Dear colleague,

The quantum states of an electron in your Paul trap can be built from a single complex solution of its classical equation of motion. I derive that construction below, obtain from it the quasi-energies, the width of the wave packet and the mean kinetic energy, and finish with numbers for a gigahertz trap.

### Premises

I take a nonrelativistic particle of mass $m$ and charge $-e$, with $e>0$, in the prescribed quadrupole potential

$$\Phi(x,y,t)=(V_0+V_1\cos\Omega t)\,\frac{x^2-y^2}{2r_0^2}.$$

Here $V_0$ is the static voltage, $V_1$ the drive amplitude, $\Omega$ the angular drive frequency and $r_0$ the length that fixes the curvature of the potential. The model contains no magnetic field, no coupling to radiation, no noise and no second particle. For an ion, replace $m$ and $-e$ by its mass and charge.

The potential energy is $-e\Phi$, so the Hamiltonian is a sum of separate terms for the three Cartesian directions. The term for $x$, with $[x,p]=i\hbar$, is

$$\mathcal H(t)=\frac{p^2}{2m}+\frac12 m\,\omega^2(t)\,x^2,\qquad \omega^2(t)=\frac{\Omega^2}{4}\,(a-2q\cos\Omega t), \tag{1}$$

where comparison with $-e\Phi$ gives

$$a=-\frac{4eV_0}{mr_0^2\Omega^2},\qquad q=\frac{2eV_1}{mr_0^2\Omega^2}. \tag{2}$$

The $y$ motion has the same form with the signs of $a$ and $q$ reversed. Every energy below refers to the $x$ motion. I write $T=2\pi/\Omega$ for the drive period, a dot for a time derivative, a star for complex conjugation, angle brackets for a quantum expectation value and an overbar for an average over one period.

My last premise concerns the classical equation of motion,

$$\ddot u+\omega^2(t)\,u=0. \tag{3}$$

Let $M$ be the real $2\times2$ matrix that carries $(u,\dot u)$ from $t=0$ to $t=T$. The Wronskian of any two solutions of (3) is constant, so $\det M=1$. I assume that you operate the trap inside a stability region, meaning $|\operatorname{tr}M|<2$. No smallness of $a$ or $q$ is assumed until I say so.

### The classical Floquet solution

Under these conditions the eigenvalues of $M$ are a complex conjugate pair $\mu,\mu^*$ of modulus one, and they are not real. Let $u(t)$ be the solution whose initial data form an eigenvector belonging to $\mu$. Because $\omega^2$ has period $T$, the function $u(t+T)$ also solves (3). It has the same initial data as $\mu u(t)$, and therefore $u(t+T)=\mu u(t)$.

The conjugate $u^*$ is a solution belonging to the other eigenvalue, so it is independent of $u$. Their Wronskian is then a nonzero constant,

$$u^*\dot u-u\dot u^*=2iW,$$

with $W$ real. Exchanging $u$ and $u^*$ reverses the sign of $W$, and I choose the one with $W>0$.

Since $W\neq0$, the function $u$ has no zero. I can thus write $u=\rho\,e^{i\theta}$ with $\rho>0$ and $\theta$ continuous, which turns the Wronskian into $W=\rho^2\dot\theta$. The modulus $\rho$ has period $T$, and the phase increases monotonically. The advance $\theta(t+T)-\theta(t)$ is continuous in $t$ and is fixed modulo $2\pi$ by $\mu$, so it is a constant. I use it to define the characteristic exponent $\beta$ and the secular frequency $\nu$:

$$\theta(t+T)-\theta(t)=\pi\beta=\nu T,\qquad \nu=\frac{\beta\Omega}{2}. \tag{4}$$

This convention makes $\beta$ unique and positive. It is not an integer, because $\mu=e^{i\pi\beta}$ is not real. The solution now has the Floquet form

$$u(t)=e^{i\beta\Omega t/2}P(t),\qquad P(t+T)=P(t), \tag{5}$$

where $P$ makes no net turn around the origin in one period. Multiplying $u$ by a positive constant leaves $\theta$ unchanged, and I use this freedom to set $W=\nu$:

$$u^*\dot u-u\dot u^*=2i\nu,\qquad \frac{\dot u}{u}=\frac{\dot\rho}{\rho}+\frac{i\nu}{\rho^2}. \tag{6}$$

For a static oscillator, with $q=0$ and $a>0$, these conventions give $u=e^{i\nu t}$ up to a constant phase.

### A conserved ladder operator

In the Schrödinger picture, define

$$A(t)=\frac{i}{\sqrt{2m\hbar\nu}}\,\bigl[u(t)\,p-m\dot u(t)\,x\bigr]. \tag{7}$$

The Hamiltonian (1) gives $(i/\hbar)[\mathcal H,x]=p/m$ and $(i/\hbar)[\mathcal H,p]=-m\omega^2x$. Adding the explicit time dependence of $A$, I find

$$\frac{\partial A}{\partial t}+\frac{i}{\hbar}[\mathcal H,A]=\frac{i}{\sqrt{2m\hbar\nu}}\bigl[\dot u\,p-m\ddot u\,x-m\omega^2u\,x-\dot u\,p\bigr]=0. \tag{8}$$

The terms in $p$ cancel each other, and those in $x$ cancel by (3). Thus $A$ is a constant of the motion, and so is its adjoint $A^\dagger$. Their commutator follows from $[x,p]=i\hbar$ and (6):

$$[A,A^\dagger]=\frac{i\hbar m\,(u\dot u^*-u^*\dot u)}{2m\hbar\nu}=1.$$

They are therefore lowering and raising operators, and $A^\dagger A$ is a conserved number operator, although $\mathcal H$ depends on time.

To recover position and momentum, form the combinations $u^*A+uA^\dagger$ and $\dot u^*A+\dot uA^\dagger$. The operator $p$ drops out of the first and $x$ out of the second, and the remaining coefficient in each is proportional to the Wronskian. The result is

$$x=x_0\,(u^*A+uA^\dagger),\qquad p=mx_0\,(\dot u^*A+\dot uA^\dagger),\qquad x_0=\sqrt{\frac{\hbar}{2m\nu}}. \tag{9}$$

Equation (8) has one more consequence that I need. For any wave function $\psi$ it implies

$$(i\hbar\,\partial_t-\mathcal H)\,A\psi=A\,(i\hbar\,\partial_t-\mathcal H)\,\psi,$$

and likewise for $A^\dagger$. Each of the two operators turns a solution of the Schrödinger equation into another solution, so one solution suffices to generate a whole ladder.

### The wave functions

The bottom of the ladder obeys $A\psi_0=0$. With $p=-i\hbar\,\partial_x$ and the abbreviation $g=\dot u/u$, this condition reads $\partial_x\psi_0=(img\,x/\hbar)\,\psi_0$, and its solution is

$$\psi_0=N(t)\exp\!\left(\frac{img\,x^2}{2\hbar}\right).$$

Inserting this into the Schrödinger equation and dividing by $\psi_0$ gives

$$i\hbar\frac{\dot N}{N}-\frac m2\,\dot g\,x^2=-\frac{i\hbar}{2}\,g+\frac m2\,(g^2+\omega^2)\,x^2.$$

The terms in $x^2$ require $\dot g+g^2+\omega^2=0$, which is (3), because $\dot g+g^2=\ddot u/u$. The remaining terms require $\dot N/N=-\dot u/(2u)$, so $N$ is proportional to $\rho^{-1/2}e^{-i\theta/2}$. By (6) the imaginary part of $g$ is $\nu/\rho^2>0$, and the Gaussian is normalisable. Introduce the scaled coordinate and the phase factor

$$\xi=\sqrt{\frac{m\nu}{\hbar}}\,\frac{x}{\rho},\qquad G=\exp\!\left(\frac{im\dot\rho\,x^2}{2\hbar\rho}\right).$$

The normalised solution is then

$$\psi_0=\left(\frac{m\nu}{\pi\hbar}\right)^{1/4}\rho^{-1/2}\,G\,e^{-\xi^2/2}\,e^{-i\theta/2}.$$

The higher states are $\psi_n=(A^\dagger)^n\psi_0/\sqrt{n!}$. To evaluate them, use $G^{-1}pG=p+m\dot\rho\,x/\rho$ together with the conjugate of (6). The terms in $\dot\rho$ cancel and leave

$$G^{-1}A^\dagger G=\frac{-i\,u^*}{\sqrt{2m\hbar\nu}}\left(p+\frac{im\nu x}{\rho^2}\right)=e^{-i\theta}\,\frac{\xi-\partial_\xi}{\sqrt2}.$$

The Hermite polynomials, in the convention $H_1(\xi)=2\xi$, satisfy $(\xi-\partial_\xi)^ne^{-\xi^2/2}=H_n(\xi)\,e^{-\xi^2/2}$. Hence, for $n=0,1,2,\dots$,

$$\psi_n(x,t)=\left(\frac{m\nu}{\pi\hbar}\right)^{1/4}\frac{H_n(\xi)\,e^{-\xi^2/2}}{\sqrt{2^n\,n!\,\rho}}\;\exp\!\left[\frac{im\dot\rho\,x^2}{2\hbar\rho}-i\left(n+\tfrac12\right)\theta\right]. \tag{10}$$

At each instant these are the Hermite functions, rescaled in width and multiplied by phase factors. Both operations are unitary, so the $\psi_n$ form a complete orthonormal set. Each of them solves the Schrödinger equation, and any state you prepare is therefore a superposition of them with constant coefficients. Within the premises, the drive causes no transitions between different $n$.

### Quasi-energies

A solution has quasi-energy $\varepsilon$ if it reproduces itself after one period up to the factor $e^{-i\varepsilon T/\hbar}$. This defines $\varepsilon$ modulo $\hbar\Omega$. In (10), the quantities $\rho$, $\dot\rho$ and $\xi$ are periodic, while $\theta$ advances by $\nu T$ according to (4). It follows that

$$\psi_n(x,t+T)=e^{-i(n+1/2)\nu T}\,\psi_n(x,t),$$

and the quasi-energies are

$$\boxed{\;\varepsilon_n=\left(n+\tfrac12\right)\hbar\nu=\left(n+\tfrac12\right)\frac{\hbar\beta\Omega}{2}\;} \tag{11}$$

I take this expression as the representative of each class modulo $\hbar\Omega$. Because the $\psi_n$ are complete, (11) accounts for the whole spectrum of the evolution over one period.

### Width and kinetic energy

Square the operators in (9). In the state $\psi_n$ the expectation values of $A^2$ and $A^{\dagger2}$ vanish, and that of $AA^\dagger+A^\dagger A$ is $2n+1$. This gives

$$\langle x^2\rangle_n=(2n+1)\,x_0^2\,|u|^2,\qquad \langle p^2\rangle_n=(2n+1)\,m^2x_0^2\,|\dot u|^2. \tag{12}$$

The means of $x$ and $p$ are zero. The packet thus stays centred on the trap axis while its variance follows $|u(t)|^2$, which repeats with the drive period.

Averaging $\langle p^2\rangle_n/2m$ over a period gives the mean kinetic energy

$$K_n=\frac R2\left(n+\tfrac12\right)\hbar\nu,\qquad R=\frac{\overline{|\dot u|^2}}{\nu^2}. \tag{13}$$

A static oscillator has $|\dot u|=\nu$ and so $R=1$. The number $R$ is therefore the factor by which the mean kinetic energy in your trap differs from that of a static oscillator with the same frequency $\nu$ and the same $n$.

The mean potential energy follows from the identity

$$\frac{d}{dt}(u^*\dot u)=|\dot u|^2-\omega^2|u|^2,$$

which is a consequence of (3). The product $u^*\dot u$ is periodic, so the left side averages to zero. By (12), the mean potential energy then equals $K_n$. The mean total energy is $2K_n=R\,\varepsilon_n$, which is $R$ times the quasi-energy.

### Finding the exponent

To evaluate $\beta$ and $R$, expand the periodic factor of (5) in a Fourier series:

$$u(t)=\sum_{k=-\infty}^{\infty}c_k\,e^{i(\beta+2k)\Omega t/2}.$$

I call the term $k=0$, at frequency $\nu$, the secular motion, and the other terms, at $\nu+k\Omega$, the micromotion. The cosine in (1) couples each term to its two neighbours, so (3) becomes

$$(\beta+2k)^2c_k=a\,c_k-q\,(c_{k-1}+c_{k+1}). \tag{14}$$

Products of different harmonics average to zero over a period. The averaged normalisation (6) and the definition of $R$ therefore read

$$\sum_k(\beta+2k)\,|c_k|^2=\beta,\qquad R=\frac1{\beta^2}\sum_k(\beta+2k)^2\,|c_k|^2. \tag{15}$$

The secular motion contributes $|c_0|^2$ to $R$, and the micromotion contributes the rest.

Since $P$ is smooth, its coefficients decay at large $|k|$. Dividing (14) by $c_k$ and working inward from large $|k|$ gives their ratios as continued fractions. For $k\ge1$,

$$\frac{c_{\pm k}}{c_{\pm(k-1)}}=-\frac{q}{D_k^\pm},\qquad D_k^\pm=(2k\pm\beta)^2-a-\frac{q^2}{D_{k+1}^\pm}. \tag{16}$$

I fix the constant phase of $u$ by taking $c_0$ real and positive, which makes all the coefficients real. The remaining equation, (14) at $k=0$, determines the exponent:

$$\beta^2=a+q^2\left(\frac1{D_1^+}+\frac1{D_1^-}\right). \tag{17}$$

A positive root of (17) is the $\beta$ defined in (4) if the first sum in (15) is positive and $P$ makes no turn around the origin. A sufficient condition for the latter is $\sum_{k\ne0}|c_k|<c_0$, since the real part of $P$ then stays positive.

### Small $q$ and the doubling

Now let $q\to0$ with $a/q^2$ held fixed and $a+q^2/2>0$, and look for a root $\beta$ of order $q$. In this limit $D_1^\pm=4\pm4\beta+O(q^2)$. The bracket in (17) is even in $\beta$, so it equals $\tfrac12+O(q^2)$, and

$$\beta^2=a+\frac{q^2}{2}+O(q^4). \tag{18}$$

From (16), $c_{\pm1}=-qc_0/4+O(q^2)$, and the higher coefficients are of order $q^2$ or smaller. Reversing the sign of $\beta$ exchanges the ratios $c_k/c_0$ and $c_{-k}/c_0$. The first sum in (15), divided by $c_0^2$, is therefore odd in $\beta$ and equals $\beta\,[1+O(q^2)]$. Both conditions on the root are met, and $c_0=1+O(q^2)$. The solution and the variance become

$$u=e^{i\nu t}\left[1-\frac q2\cos\Omega t+O(q^2)\right],$$

$$\langle x^2\rangle_n=(2n+1)\,x_0^2\,\bigl[1-q\cos\Omega t+O(q^2)\bigr].$$

For $q>0$ and to this order, the packet is narrowest at $t=0$, when $\omega^2(t)$ is at its minimum, and widest half a period later.

In the second sum of (15), each of the terms $k=\pm1$ contributes $4\,(q/4)^2=q^2/4$ at leading order. Their amplitude is of order $q$, but their frequency exceeds $\nu$ by a factor of order $1/q$, so they enter $R$ at the same order as the secular term:

$$R=1+\frac{q^2}{2\beta^2}+O(q^2)=1+\frac{q^2}{2a+q^2}+O(q^2). \tag{19}$$

For $a=0$ the micromotion term equals the secular term. Then $R\to2$, and

$$\boxed{\;K_n=\left(n+\tfrac12\right)\hbar\nu\,\bigl[1+O(q^2)\bigr]\qquad(a=0)\;} \tag{20}$$

This is twice the kinetic energy of the static oscillator. Equation (19) also shows that the doubling depends on the condition $a=0$: the limiting value of $R$ lies between 1 and 2 for $a>0$, and above 2 for $-q^2/2<a<0$.

### Reading the kinetic energy from the secular frequency

You can determine $R$ at any stable operating point from the way $\nu$ changes with the voltages. Multiply both $V_0$ and $V_1$ by a common factor $\lambda$ at fixed $\Omega$. Equation (14) becomes $(\beta+2k)^2c_k=\lambda\,(Bc)_k$, where $B$ is the real symmetric matrix with $a$ on the diagonal and $-q$ on the two neighbouring diagonals. The eigenvalues of $M$ are distinct, so $\beta$ and the coefficients vary smoothly with $\lambda$. Differentiating at $\lambda=1$, with a prime for $d/d\lambda$, gives

$$2\beta'(\beta+2k)\,c_k-(Bc)_k+\bigl[(\beta+2k)^2c_k'-(Bc')_k\bigr]=0.$$

Multiply by $c_k^*$ and sum over $k$. The square bracket drops out, because $B$ is real and symmetric and $c$ obeys (14). By (15), the first term sums to $2\beta\beta'$. By (14) and (15), the sum of $c_k^*(Bc)_k$ is $\beta^2R$. Hence

$$R=2\,\frac{d\ln\nu}{d\ln\lambda},\qquad K_n=\left(n+\tfrac12\right)\hbar\,\frac{d\nu}{d\ln\lambda}. \tag{21}$$

For $a=0$ and small $q$, the frequency $\nu$ is proportional to $V_1$ by (18), and (21) reproduces the factor 2.

The same relation yields the first correction to that factor. At $a=0$, keep $D_2^\pm=16$ in (16) and expand the bracket of (17) to second order:

$$\frac1{D_1^+}+\frac1{D_1^-}=\frac12+\frac{3\beta^2}{8}+\frac{q^2}{128}+O(q^4).$$

Inserting $\beta^2=q^2/2$ on the right, and then using (21) in the form $R=d\ln\beta^2/d\ln q$, I obtain

$$\beta^2=\frac{q^2}{2}+\frac{25}{128}\,q^4+O(q^6),\qquad R=2+\frac{25}{32}\,q^2+O(q^4). \tag{22}$$

To find $\nu$ itself, you can apply a uniform probe force $F(t)$, which adds $-F(t)\,x$ to the Hamiltonian. Its commutator with $A$ adds one term to (8), so that

$$\frac{d\langle A\rangle}{dt}=\frac{i\,u(t)\,F(t)}{\sqrt{2m\hbar\nu}}.$$

For a sinusoidal force, the right side has a constant part when the probe's angular frequency equals $|\nu+k\Omega|$ for some $k$ with $c_k\ne0$. Then $\langle A\rangle$ grows linearly in time, and the occupation $\langle A^\dagger A\rangle$, which is at least $|\langle A\rangle|^2$, grows without bound. For $0<\beta<1$ the lowest of these resonances is $\nu$, and the next two are $\Omega-\nu$ and $\Omega+\nu$.

### An electron in a gigahertz trap

For the illustration I take a model trap with assumed parameters: a drive frequency $\Omega/2\pi$ of 1.6 GHz, a length $r_0$ of 0.3 mm and an amplitude $V_1$ of 8 V, with $V_0=0$. The numbers that follow belong to this model. With the electron's mass and charge, (2) gives $a=0$ and $q$ = 0.3094.

I solve (16) and (17) with the harmonics $|k|\le4$ retained, and normalise by (15). The root is $\beta$ = 0.2231. The leading term of (22) gives 0.2188, and its two terms together give 0.2228. The central coefficients are $c_0$ = 1.019, $c_{1}$ = −0.0639 and $c_{-1}$ = −0.100. The moduli of all the retained micromotion coefficients add up to 0.167, which is less than $c_0$, so this root is the exponent of (4). It lies between 0 and 1, so $|\operatorname{tr}M|=2|\cos\pi\beta|<2$ and the stability premise holds.

| Quantity | Value |
|---|---|
| Secular frequency $\nu/2\pi$ | 178.5 MHz |
| Probe resonance $(\Omega-\nu)/2\pi$ | 1.422 GHz |
| Probe resonance $(\Omega+\nu)/2\pi$ | 1.778 GHz |
| Quasi-energy spacing $\hbar\nu$ | 0.738 µeV |
| The same spacing as a temperature, $\hbar\nu/k_B$ | 8.57 mK |
| Length scale $x_0$ | 227 nm |
| Root-mean-square width of $\psi_0$ at $t=0$ | 195 nm |
| Root-mean-square width of $\psi_0$ at $t=T/2$ | 270 nm |

The sum in (15) gives $R$ = 2.082, of which 1.039 comes from the secular motion and 1.043 from the micromotion. The slope formula (21) gives the same $R$, and the expansion (22) gives 2.075. In the state $\psi_0$, whose quasi-energy is 0.369 µeV, your electron therefore has a mean kinetic energy of 0.384 µeV along $x$, against 0.185 µeV in the ground state of a static well with the same secular frequency.

The plot below shows $R$ and its two parts as $V_1$ varies at $V_0=0$, $\Omega/2\pi$ = 1.6 GHz and $r_0$ = 0.3 mm, so that $q$ runs from 0.15 to 0.62. The secular motion and the micromotion contribute almost equally over this whole range, and at weak drive each supplies about the kinetic energy of the static oscillator. As the drive grows, $R$ rises above 2, and the expansion (22), which is still close at the amplitude of the model trap, falls increasingly short.

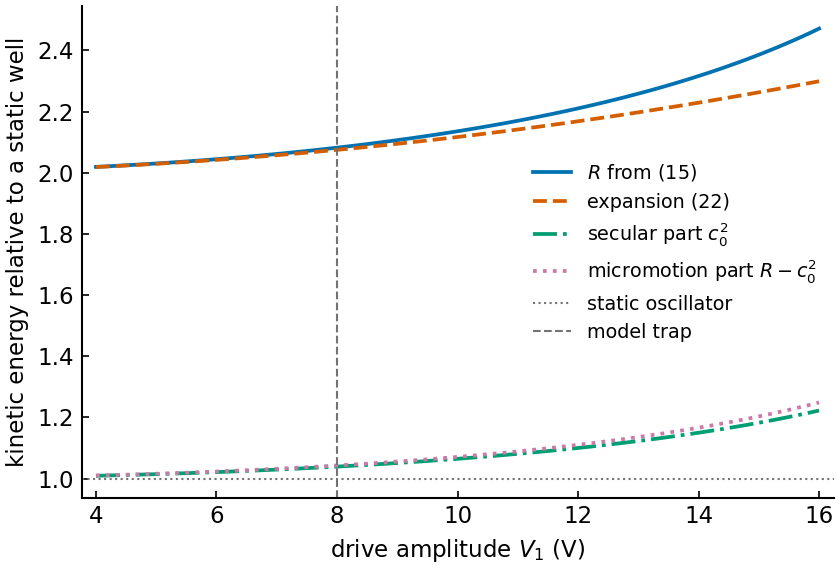

